## Optimum TiO₂ interlayer on n-type germanium

**Problem.** A model metal/TiO₂/n-Ge contact at 300 K has the contact resistivities below. The data are made for this exercise and rounded. Their errors are independent, each with relative standard deviation $s=$ 5 %, rounding included. The thicknesses $t_n=nd$ are taken as free of error.

| $n$ | $t_n$ (nm) | $\rho_n$ (Ω cm²) |
|---|---|---|
| 0 | 0 | 4.15 |
| 1 | 0.5 | 1.05 × 10⁻³ |
| 2 | 1.0 | 1.29 × 10⁻⁴ |
| 3 | 1.5 | 1.54 × 10⁻⁴ |

The barrier energy is $\phi(t)=\phi_\infty+\Delta e^{-t/b}$ and the interlayer transmits $e^{-2\kappa t}$, with $\Delta,b,\kappa>0$. Infer $\Delta$, $b$, $\kappa$ and the thickness $t^*\ge0$ of least resistivity, with standard errors.

**Solution.**

**1. Resistivity.** Take thermionic emission with a Richardson constant $A^*$ independent of $t$, and $\phi$ and $\kappa$ independent of voltage:

$$J=A^*T^2e^{-2\kappa t-\phi/k_BT}\left(e^{qV/k_BT}-1\right).$$

Then $\rho=(dJ/dV)^{-1}_{V=0}$ gives

$$\rho=\frac{k_B}{qA^*T}\,e^{\phi(t)/k_BT+2\kappa t}.$$

With $y_n=\ln[\rho_n/(1\ \Omega\,\mathrm{cm}^2)]$, $B=\Delta/k_BT$, $L=d/b$, $x=e^{-L}$ and $C=2\kappa d$,

$$y_n=a+Bx^n+Cn.$$

The constant $a$ contains both $A^*$ and $\phi_\infty$, so these data cannot separate them.

**2. Inversion.** Second differences remove $a$ and $C$:

$$S_0=y_0-2y_1+y_2=B(1-x)^2,\qquad S_1=y_1-2y_2+y_3=xS_0.$$

Hence

$$x=\frac{S_1}{S_0},\quad L=\ln\frac{S_0}{S_1},\quad B=\frac{S_0}{(1-x)^2},\quad C=y_1-y_0+\frac{S_0}{1-x}.$$

The data give $S_0=$ 6.19 and $S_1=$ 2.27, hence $x=$ 0.368, $B=$ 15.5 and $C=$ 1.50.

**3. Optimum.** Setting $d\ln\rho/dt=2\kappa-(\Delta/bk_BT)e^{-t/b}$ to zero gives

$$t^*=b\ln\frac{\Delta}{2\kappa b k_BT}=n^*d,\qquad n^*=\frac1L\ln\frac{BL}{C}.$$

This holds for $\Delta>2\kappa bk_BT$, that is $BL>C$, which the data satisfy. The second derivative of $\ln\rho$ is positive, so this is the minimum. If $\Delta\le2\kappa bk_BT$, the slope is positive for all $t>0$ and $t^*=0$.

The contact resistivity $\rho$ is plotted on a logarithmic scale against the interlayer thickness $t$ at 300 K, with $\Delta=$ 0.400 eV, $b=$ 0.500 nm and $\kappa=$ 1.50 nm⁻¹ from the inversion. The curve passes through all four readings, since four parameters are fixed by four data. It falls steeply as the barrier is lowered, reaches its minimum at $t^*=$ 1.166 nm between the last two readings, and then rises more gently as the loss of transmission prevails.

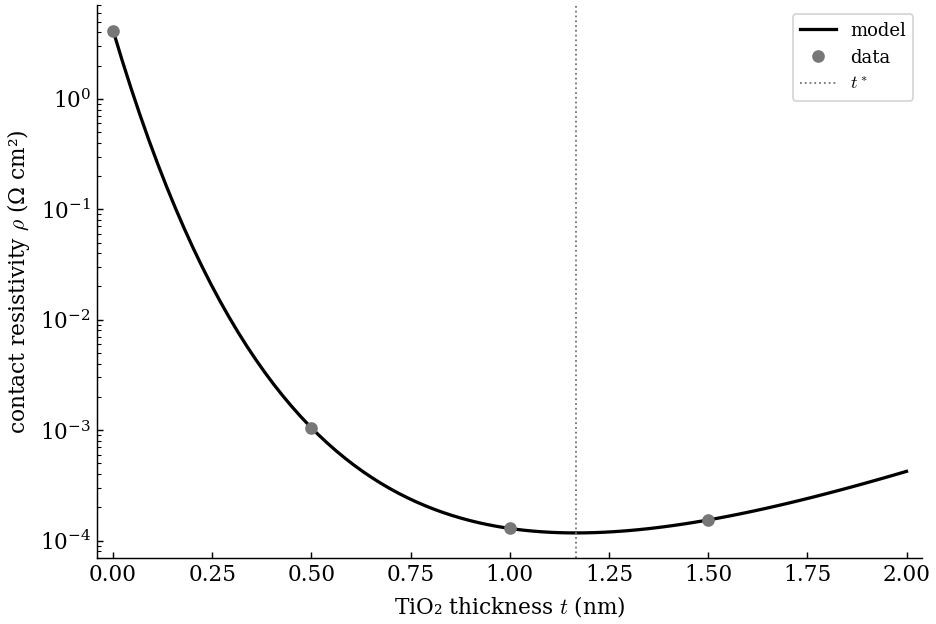

**4. Errors.** To first order $\delta y_n=\delta\rho_n/\rho_n$. Let $u=(1,-2,1,0)$, $v=(0,1,-2,1)$ and $w=(-1,1,0,0)$ multiply $(\delta y_0,\dots,\delta y_3)$. Since $\delta x=-x\,\delta L$, the coefficient vectors are

$$\begin{aligned}
\delta L:&\quad \ell=u/S_0-v/S_1\\
\delta B/B:&\quad \beta=u/S_0-\tfrac{2x}{1-x}\,\ell\\
\delta C:&\quad \gamma=w+\tfrac{u}{1-x}-Bx\,\ell\\
\delta n^*:&\quad \tau=\tfrac1L\left[\beta+\left(\tfrac1L-n^*\right)\ell-\gamma/C\right]
\end{aligned}$$

Independent errors add in quadrature:

$$\sigma_b=\frac{bs|\ell|}{L},\quad \sigma_\Delta=\Delta s|\beta|,\quad \sigma_\kappa=\frac{s|\gamma|}{2d},\quad \sigma_{t^*}=ds|\tau|.$$

**Answer.**

| Quantity | Value | Standard error |
|---|---|---|
| $\Delta$ (eV) | 0.400 | 0.026 |
| $b$ (nm) | 0.500 | 0.034 |
| $\kappa$ (nm⁻¹) | 1.50 | 0.27 |
| $t^*$ (nm) | 1.166 | 0.019 |

The relative error of $t^*$ is smaller than that of $\kappa$. The errors of $B$, $L$ and $C$ come from the same four readings and partly cancel in $\tau$. Treating them as independent would give $\sigma_{t^*}=$ 0.107 nm, which is too large. A common scale factor in all $\rho_n$ changes only $a$ and leaves $t^*$ unchanged.